**Beside "dispersed AuSn₄".** Let $C_0$ be the gold held in particles per volume of solder, and $z$ the distance from the nickel pad. Premises: one-dimensional diffusion at fixed temperature with constant $D$, a fixed pad interface, and a sealed far end at $z=H$. The solder starts saturated with dissolved gold. Particles hold this saturation locally, while the pad holds a concentration lower by $\Delta c\ll C_0$.

**Beside "the square-root law follows".** Particles dissolve at a front $z=x(t)$; behind it the profile is nearly linear. The front's gold balance is

$$C_0\frac{dx}{dt}=\frac{D\,\Delta c}{x},\qquad x(0)=0 .$$

Hence $x=\sqrt{2D\Delta c\,t/C_0}$, and the gold deposited per pad area is

$$M=C_0x=\sqrt{2D\,\Delta c\,C_0\,t}.$$

**Beside "find the parameters".** These readings are made up for the exercise, for a column of height $H=$ 600 µm:

| $t$ (s) | $M$ (g/m²) | $x$ (µm) |
|---|---|---|
| 4.0 × 10⁵ | 5.2 | 26 |
| 9.0 × 10⁵ | 7.4 | 37 |
| 1.6 × 10⁶ | 10.2 | 51 |
| 2.5 × 10⁶ | 12.6 | 63 |

Errors are independent, with standard deviations $\sigma_M=$ 0.3 g/m² and $\sigma_x=$ 1 µm; times are exact. Infer what the data determine.

**Beside "fit the slope".** Write $M=a\sqrt t$ and $x=b\sqrt t$. Least squares gives

$$a=\frac{\sum_i\sqrt{t_i}\,M_i}{\sum_i t_i},\qquad \sigma_a=\frac{\sigma_M}{\sqrt{\sum_i t_i}},$$

and likewise for $b$ with $x_i$ and $\sigma_x$. Since $a^2=2D\Delta c\,C_0$ and $b^2=2D\Delta c/C_0$,

$$C_0=\frac ab,\qquad D\Delta c=\frac{ab}{2}.$$

The results are $C_0=$ 200 kg/m³ and $D\Delta c=$ 1.60 × 10⁻¹³ kg/(m s). The law contains $D$ and $\Delta c$ as a product, so these data do not separate them.

**Beside "with its error".** Let $r_a=\sigma_a/a$ and $r_b=\sigma_b/b$. To first order, $\delta\ln C_0=\delta\ln a-\delta\ln b$ and $\delta\ln(D\Delta c)=\delta\ln a+\delta\ln b$. Both results therefore have relative error $\sqrt{r_a^2+r_b^2}=$ 1.9%, and their logarithms have covariance $r_a^2-r_b^2$.

**Beside "until saturation".** The front reaches $H$ at

$$t_H=\frac{C_0H^2}{2D\Delta c}=\frac{H^2}{b^2},$$

when $M=C_0H$ to leading order in $\Delta c/C_0$. Here $t_H=$ 2.26 × 10⁸ s. The deposit data cancel, leaving a relative error $2r_b=$ 2.2%, with $H$ taken as exact. Omitting the covariance would give 2.7%.

**Beside "semi-infinite".** Take an assumed $D=$ 10⁻¹² m²/s. At the last reading $\sqrt{Dt}=$ 1580 µm, which exceeds $H$. The column is still semi-infinite: ahead of the front the dissolved concentration is uniform, so no flux reaches the far end. The criterion is $x<H$, or $t<t_H$.

The diffusion length $\sqrt{Dt}$ passes $H$ already at 3.6 × 10⁵ s, whereas the front reaches it only at $t_H$, the right edge of the plot. Both lengths are drawn against time for $H=$ 600 µm and the assumed $D=$ 10⁻¹² m²/s; the front follows the fitted $x=b\sqrt t$, extrapolated beyond the readings shown as points.

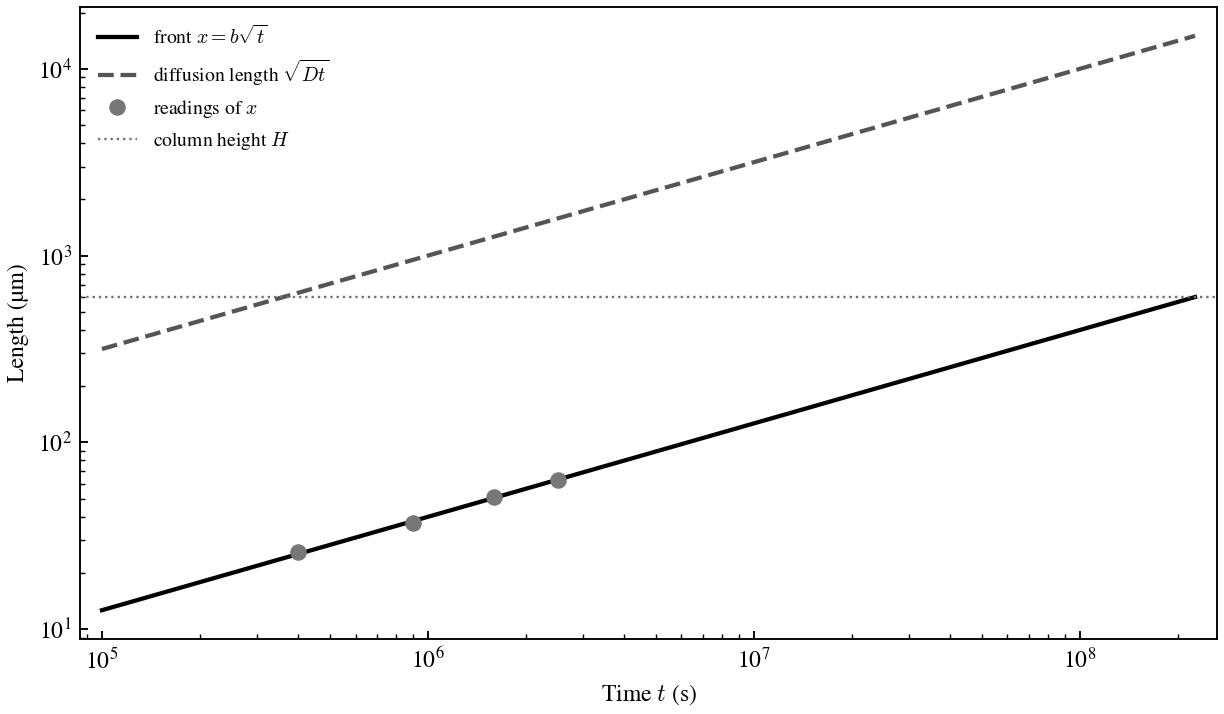

**Beside "nearly linear".** Set $s=\Delta c/C_0$. The diffusion equation has the solution

$$c-c_{\rm pad}=\Delta c\,\frac{\operatorname{erf}\!\left(z/2\sqrt{Dt}\right)}{\operatorname{erf}\lambda},\qquad x=2\lambda\sqrt{Dt},$$

and the front balance requires

$$\sqrt\pi\,\lambda e^{\lambda^2}\operatorname{erf}\lambda=s .$$

Expansion gives $\lambda^2=\tfrac s2\left(1-\tfrac s3+\dots\right)$. The pad flux integrates to $M=2\Delta c\sqrt{Dt/\pi}/\operatorname{erf}\lambda$. To first order in $s$, the simple law for $M$ is multiplied by $1+s/3$ and that for $x$ by $1-s/6$. With the assumed $D$, $s=b^2/(2D)=$ 8.0 × 10⁻⁴; both shifts are smaller than the respective fit errors $r_a$ and $r_b$.